# Appendix: Growth-rate coefficients from the washout of a step on miscut Si(111)

## A.1 Model and data

A silicon surface of height $h(x,t)$, measured normal to the wafer plane, grows from the vapour. Its vertical growth rate is assumed to be a function of the local slope $p=\partial_x h$, given over all slopes present by

$$\partial_t h=V(p)=V_0+bp+\tfrac12cp^2,\qquad c\neq0. \tag{1}$$

The constants $V_0$, $b$ and $c$ are the parameters of this model. Where corners form, the solution is defined by adding a smoothing term $\nu\,\partial_x^2h$ and letting $\nu\to0^+$.

The wafer is miscut by 4.0°, so that the (111) plane, at which the rate has its cusp, has the slope −0.07. At $t=0$ an isolated step between two flat terraces rises continuously and strictly monotonically from height 0 at $x=0$ to height $d$ at $x=w_0$. Its flank thus tilts away from the cusp. The width is $w_0$ = 1 µm, and the shape of the flank is unknown.

The following data are made for the exercise and rounded as measurements would be. The step height is $d$ = 200 nm, with a standard error $\sigma_d$ = 4 nm. This error is a common factor in the height scale and does not shift the point at which a given fraction of the height is reached. After each growth time the profile has a smooth foot and a sharp corner at its upper edge. The table lists the position $x_c$ of the corner, the position $x_q$ at which the surface stands $d/4$ above the lower terrace, and the slope just below the corner.

| $t$ (s) | $x_c$ (µm) | $x_q$ (µm) | Slope at corner |
|---|---|---|---|
| 400 | 4.3 | −0.5 | 0.045 |
| 900 | 2.4 | −4.0 | 0.029 |
| 1600 | −1.2 | −10.0 | 0.023 |
| 2500 | −7.5 | −18.9 | 0.018 |

Positions refer to the substrate and have standard errors $\sigma$ = 0.2 µm, independent of one another and of the error in $d$. The slopes have a standard error of 0.001, and the times are taken as free of error. The unknowns are $b$ and $c$, including the sign of $c$.

## A.2 Forward solution

With $\xi=x+bt$ and $u=h-V_0t$, Eq. (1) becomes $\partial_tu=\tfrac12c\,(\partial_\xi u)^2$. The constant $V_0$ therefore drops out of the tabulated quantities. Take first $c=-\gamma<0$. For the initial profile $u_0$, the limit of vanishing smoothing is given by the Hopf–Lax formula,

$$u(\xi,t)=\min_y\left[u_0(y)+\frac{(\xi-y)^2}{2\gamma t}\right]. \tag{2}$$

This function is non-decreasing in $\xi$ because $u_0$ is, so the slope stays away from the cusp.

By Eq. (2), $u\le\eta$ holds when some $y$ satisfies $(\xi-y)^2\le2\gamma t\,[\eta-u_0(y)]$. Let $y_0(\zeta)$ be the position at which the initial flank has height $\zeta$. The surface then crosses a level $0<\eta<d$ at

$$\xi_\eta=\max_{0\le\zeta\le\eta}\left[y_0(\zeta)+\sqrt{2\gamma t(\eta-\zeta)}\right]=\sqrt{2\gamma t\eta}+\delta(\eta,t), \tag{3}$$

$$\delta(\eta,t)=\max_{0\le\zeta\le\eta}\left[y_0(\zeta)-\frac{\zeta\sqrt{2\gamma t}}{\sqrt\eta+\sqrt{\eta-\zeta}}\right]. \tag{4}$$

The limit $\eta\to d$ gives the upper edge $\xi_d$. The initial shape enters through $\delta$, which has three properties.

1. The bracket in Eq. (4) vanishes at $\zeta=0$ and cannot exceed $w_0$, so $0\le\delta\le w_0$.
2. The subtracted term falls with $\eta$ and grows with $t$, and the range of $\zeta$ widens with $\eta$. Hence $\delta$ is non-decreasing in $\eta$ and non-increasing in $t$.
3. If the initial flank has a slope of at least $p_0$ everywhere, then $y_0\le\zeta/p_0$, while the subtracted term is at least $\zeta\sqrt{\gamma t/2d}$. Hence $\delta=0$ once $\sqrt{2d/(\gamma t)}\le p_0$.

For $\delta=0$ the flank is the parabola $u=\xi^2/(2\gamma t)$. Its slope is a triangular pulse of width $W$, peak $P$ and area $WP/2=d$:

$$p=\frac{\xi}{|c|t}\quad(0<\xi<W),\qquad W=\sqrt{2d|c|t},\qquad P=\sqrt{\frac{2d}{|c|t}}. \tag{5}$$

For a general flank, Eq. (2) gives $p=(\xi-y_*)/(\gamma t)$, where the minimising point $y_*$ lies between 0 and $w_0$ for $0<\xi<\xi_d$. The slope thus differs from $\xi/(\gamma t)$ by at most $Pw_0/W$, and the width differs from $W$ by at most $w_0$. Since $w_0/W$ falls as $t^{-1/2}$, the pulse tends to the triangle (5) whatever its initial shape.

The replacement $u(\xi)\to d-u(-\xi)$ reverses the sign of $c$ and maps a rising step onto a rising step. For $c>0$ the limiting width and peak are therefore the same, but the corner lies at the foot. The corner at the upper edge in the data implies $c<0$.

## A.3 Inversion

Set $\delta=0$ for the fit. Equation (3) at $\eta=d$ and $\eta=d/4$ gives

$$x_c=-bt+W,\qquad x_q=-bt+\tfrac12W. \tag{6}$$

Let $T$ be the last growth time, $\Lambda=W(T)$, $\tau_i=t_i/T$ and $M_k=\sum_i\tau_i^k$. The differences $D=x_c-x_q$ and the midpoints $S=(x_c+x_q)/2$ obey

$$D_i=\tfrac12\Lambda\sqrt{\tau_i},\qquad S_i=-bT\tau_i+\tfrac34\Lambda\sqrt{\tau_i}.$$

Least squares on the differences yields $\Lambda$, and least squares on the midpoints with that value yields $b$. With hats marking estimates,

$$\hat\Lambda=\frac{2}{M_1}\sum_iD_i\sqrt{\tau_i},\qquad \hat c=-\frac{\hat\Lambda^2}{2dT},\qquad \hat bT=\kappa\hat\Lambda-\frac{1}{M_2}\sum_iS_i\tau_i, \tag{7}$$

where $\kappa=3M_{3/2}/(4M_2)$. The tabulated times give $M_1$ = 2.16, $M_2$ = 1.56 and $\kappa$ = 0.859. The positions then give $\hat\Lambda$ = 22.4 µm, $\hat c$ = −502 nm/s and $\hat b$ = 11.98 nm/s. The foot of the step drifts towards negative $x$ at the speed $\hat b$.

The plot below compares the tabulated positions with Eq. (6) for $\hat b$ = 11.98 nm/s, $\hat c$ = −502 nm/s and $d$ = 200 nm, and also shows the straight path of the foot. The corner lies ahead of the foot by the width $W$, which grows as $\sqrt t$, and the quarter-height point stays midway between them. The drift, linear in $t$, eventually outpaces the spreading, so that even the corner moves towards negative $x$.

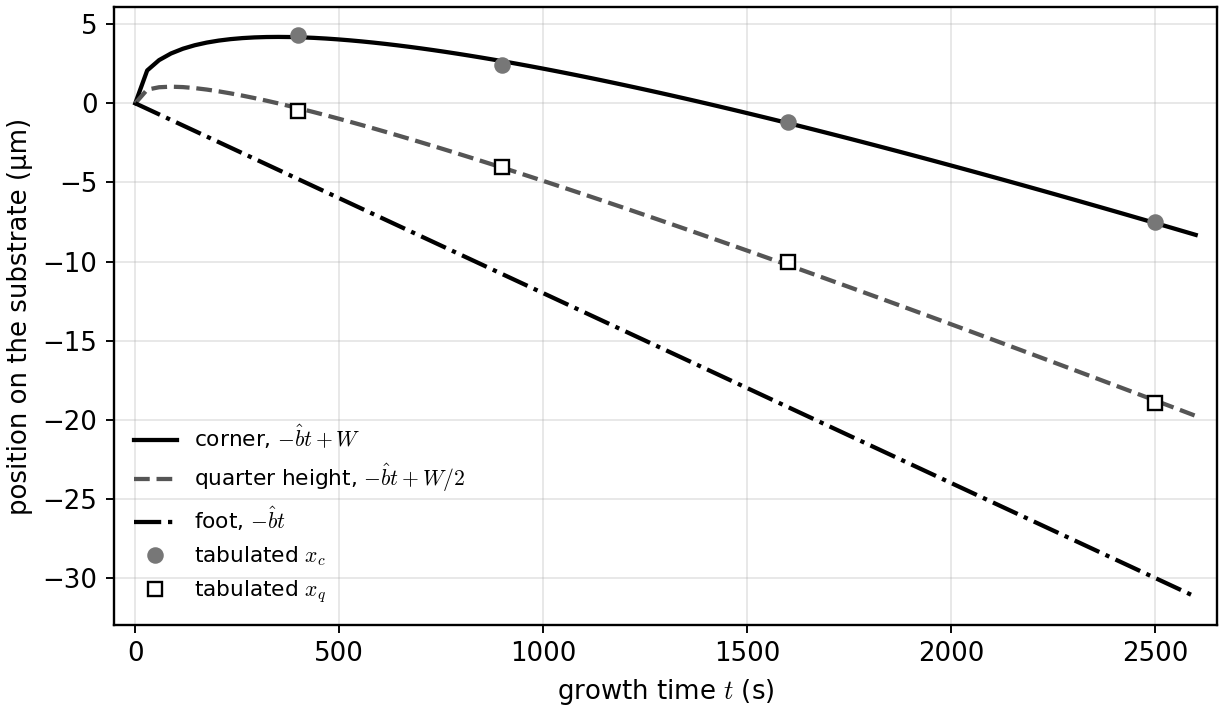

The root-mean-square residual of the eight positions is 0.16 µm, below $\sigma$. The slopes were not used in the fit and so test the triangular form. The relation $P=2d/W$ predicts 0.0446, 0.0298, 0.0223 and 0.0179, each within one standard error of the tabulated value.

## A.4 Propagation of random errors

The variance of $D_i$ is $2\sigma^2$ and that of $S_i$ is $\sigma^2/2$. Their covariance vanishes because $x_c$ and $x_q$ have equal variances. The estimates $\hat\Lambda$ and $\hat b$ are linear in these quantities, so

$$\sigma_\Lambda^2=\frac{8\sigma^2}{M_1},\qquad T^2\sigma_b^2=\frac{\sigma^2}{2M_2}+\kappa^2\sigma_\Lambda^2,\qquad \operatorname{cov}(\hat b,\hat\Lambda)=\frac{\kappa\sigma_\Lambda^2}{T}. \tag{8}$$

To first order in the errors, the relative change of $\hat c$ is twice that of $\hat\Lambda$ minus that of $d$. Its variance and its correlation coefficient $\rho$ with $\hat b$ are therefore

$$\frac{\sigma_c^2}{\hat c^2}=\frac{4\sigma_\Lambda^2}{\hat\Lambda^2}+\frac{\sigma_d^2}{d^2},\qquad \rho=\frac{2\kappa\,\hat c\,\sigma_\Lambda^2}{T\hat\Lambda\,\sigma_b\sigma_c}. \tag{9}$$

With $\sigma_\Lambda$ = 0.38 µm, the positions contribute 3.4% to the relative error of $\hat c$ and the height scale contributes 2.0%, added in quadrature. The model's coefficients are

- $\hat b$ = 11.98 ± 0.14 nm/s,
- $\hat c$ = −502 ± 20 nm/s,

with $\rho$ = −0.82. The correlation is negative because an overestimated width makes $\hat c$ more negative and also requires a larger drift to match the midpoints.

## A.5 Error from the unknown initial shape

A nonzero $\delta$ adds $\delta(d,t_i)-\delta(d/4,t_i)$ to $D_i$ and the mean of these two displacements to $S_i$. By properties 1 and 2, both additions lie between 0 and $w_0$. For data without random error, Eq. (7) then gives

$$0\le\hat\Lambda-\Lambda\le\Delta=\frac{2w_0M_{1/2}}{M_1},\qquad -\frac{w_0M_1}{M_2}\le(\hat b-b)T\le\kappa\Delta. \tag{10}$$

The initial shape can thus raise the estimate of $|c|$ but cannot lower it. Here $\Delta$ = 2.6 µm. Apart from the random errors, $|c|$ lies between 393 and 502 nm/s, and $b$ lies between 11.1 and 12.5 nm/s. Both intervals are wider than the corresponding intervals of plus or minus one standard error.

Knowledge of the flank narrows these bounds. By property 3, the bias vanishes if the initial slope is nowhere below 0.050, the value of $P$ at the first growth time for the smallest admitted $|c|$. For an assumed rounded flank $u_0=d\sin^2(\pi y/2w_0)$ with $\gamma=|\hat c|$, Eq. (4) gives $\delta(d,t_1)$ = 0.023 µm. By property 2 this length replaces $w_0$ in Eq. (10), and $|c|$ is then overestimated by at most 2.6 nm/s, which is less than its standard error.